# Margin comments on pair desorption: a wrong attempt, mended

**Warning.** The attempt below, which ends in a Fano factor of $-1/4$, is wrong.

**Beside the model.** A model Si(100) patch holds $n$ hydrogen atoms, assumed well mixed and without site blocking. Atoms stick at a constant rate $a$; H₂ desorbs, $n\to n-2$, at rate $bn(n-1)$. With $P_{-1}=0$,

$$\dot P_n=a(P_{n-1}-P_n)+b[(n+2)(n+1)P_{n+2}-n(n-1)P_n].$$

Define $N=\sqrt{a/(2b)}$ and the Fano factor $F=\operatorname{var}n/\langle n\rangle$.

**Beside the Poisson ansatz.** Write $P_n=\oint f(\alpha)\,e^{-\alpha}\alpha^n/n!\;d\alpha$, with a normalised complex weight $f$ on a closed contour around the origin. Then

$$G(u)=\sum_n(1+u)^nP_n=\langle e^{\alpha u}\rangle, \tag{1}$$

and the master equation becomes $\partial_tG=auG-b(2u+u^2)\partial_u^2G$. Acting on the exponential, $\partial_u$ gives $\alpha$, and $u$ equals $\partial_\alpha$. Integration by parts leaves no boundary terms on this contour, so, without truncation,

$$\partial_tf=-\partial_\alpha[(a-2b\alpha^2)f]-b\,\partial_\alpha^2(\alpha^2f). \tag{2}$$

**Beside the imaginary unit.** Matching the last term to $\tfrac12\partial_\alpha^2(\sigma^2f)$ requires $\sigma^2=-2b\alpha^2$. The Itô equation with the same generator, for a real Wiener process $W$, is

$$d\alpha=(a-2b\alpha^2)\,dt+i\sqrt{2b}\,\alpha\,dW.$$

**The wrong attempt.** For $N\gg1$, put $\alpha=N+\delta$ and keep the leading drift and noise:

$$d\delta=-4bN\delta\,dt+i\sqrt{2b}\,N\,dW.$$

Itô's rule gives $d\langle\delta^2\rangle/dt=-8bN\langle\delta^2\rangle-2bN^2$. In the stationary state, $\langle\alpha\rangle=N$ and $\operatorname{var}\alpha\equiv\langle\alpha^2\rangle-\langle\alpha\rangle^2=-N/4$. Now identify

$$\langle n\rangle=\langle\alpha\rangle,\qquad \operatorname{var}n=\operatorname{var}\alpha\quad\text{(wrong)}, \tag{3}$$

and conclude that $F=-1/4$.

**The symptom.** A real count cannot have negative variance. Dropping the sign does not rescue (3): for $b=0$ and an initially empty patch, $\alpha=at$ has no spread, yet the arrivals are Poisson distributed with variance $at$.

**The faulty line.** It is the second equality in (3). Differentiating (1) $k$ times at $u=0$ shows that moments of $\alpha$ are *factorial* moments of $n$:

$$\langle\alpha^k\rangle=\langle n(n-1)\cdots(n-k+1)\rangle.$$

Thus $\langle n^2\rangle=\langle\alpha^2\rangle+\langle\alpha\rangle$, and

$$\operatorname{var}n=\langle\alpha\rangle+\operatorname{var}\alpha. \tag{4}$$

The forgotten term is the variance within each Poisson law, averaged with $f$.

**The mended derivation.** For $N\gg1$, (4) gives $\operatorname{var}n=N-N/4=3N/4$.

For any $N>0$, the zero-flux solution of (2) is $f\propto\alpha^{-2}\exp(2\alpha+2N^2/\alpha)$. On the circle $\alpha=Ne^{i\theta}$ the exponent is $4N\cos\theta$, so the moments are ratios of modified Bessel functions:

$$\langle\alpha^k\rangle=N^k\,\frac{I_{k-1}(4N)}{I_1(4N)}.$$

Hence $\langle\alpha^2\rangle=N^2$, and

$$m\equiv\langle n\rangle=N\frac{I_0(4N)}{I_1(4N)},\qquad F=1-\frac{m^2-N^2}{m}.$$

Since $I_0>I_1>0$, we have $m>N$ and $F<1$: the count is sub-Poissonian. At large $x$, $I_0(x)/I_1(x)=1+1/(2x)+O(x^{-2})$, so $m=N+1/8+O(1/N)$ and

$$\boxed{F\to3/4\quad(N\to\infty).}$$

**The size of the error.** Expose a patch of 100 nm² to an atomic H flux of 5 × 10¹³ cm⁻² s⁻¹. Assume a sticking probability of 1 and $b$ = 1 s⁻¹. The model then has $a$ = 50 s⁻¹, $N$ = 5 and $m$ = 5.13. The Bessel moments give:

| Rule | Variance of $n$ | Fano factor |
|---|---|---|
| Wrong, (3) | −1.32 | −0.257 |
| Mended, (4) | 3.81 | 0.743 |

At every $N$, the slip lowers the variance by the whole mean $m$ and the Fano factor by 1.

The Fano factor from the Bessel moments is plotted against $N$ for both rules, with the example patch marked at $N$ = 5. The mended curve rises from $1/2$ at small $N$ towards $3/4$, so the count is sub-Poissonian throughout. The wrong curve runs exactly 1 below it and is negative everywhere, approaching the $-1/4$ of the attempt at large $N$.

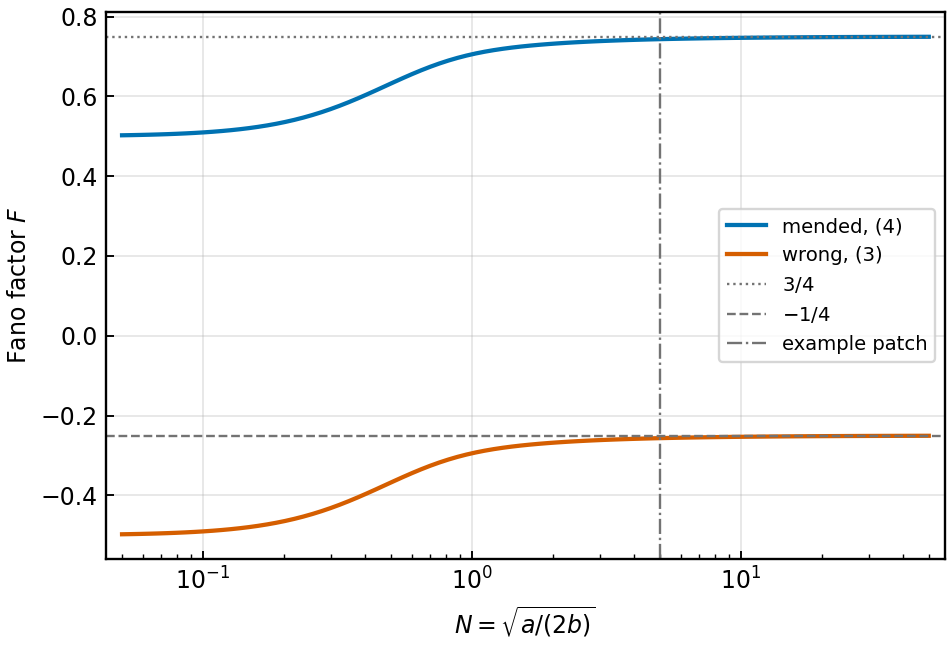

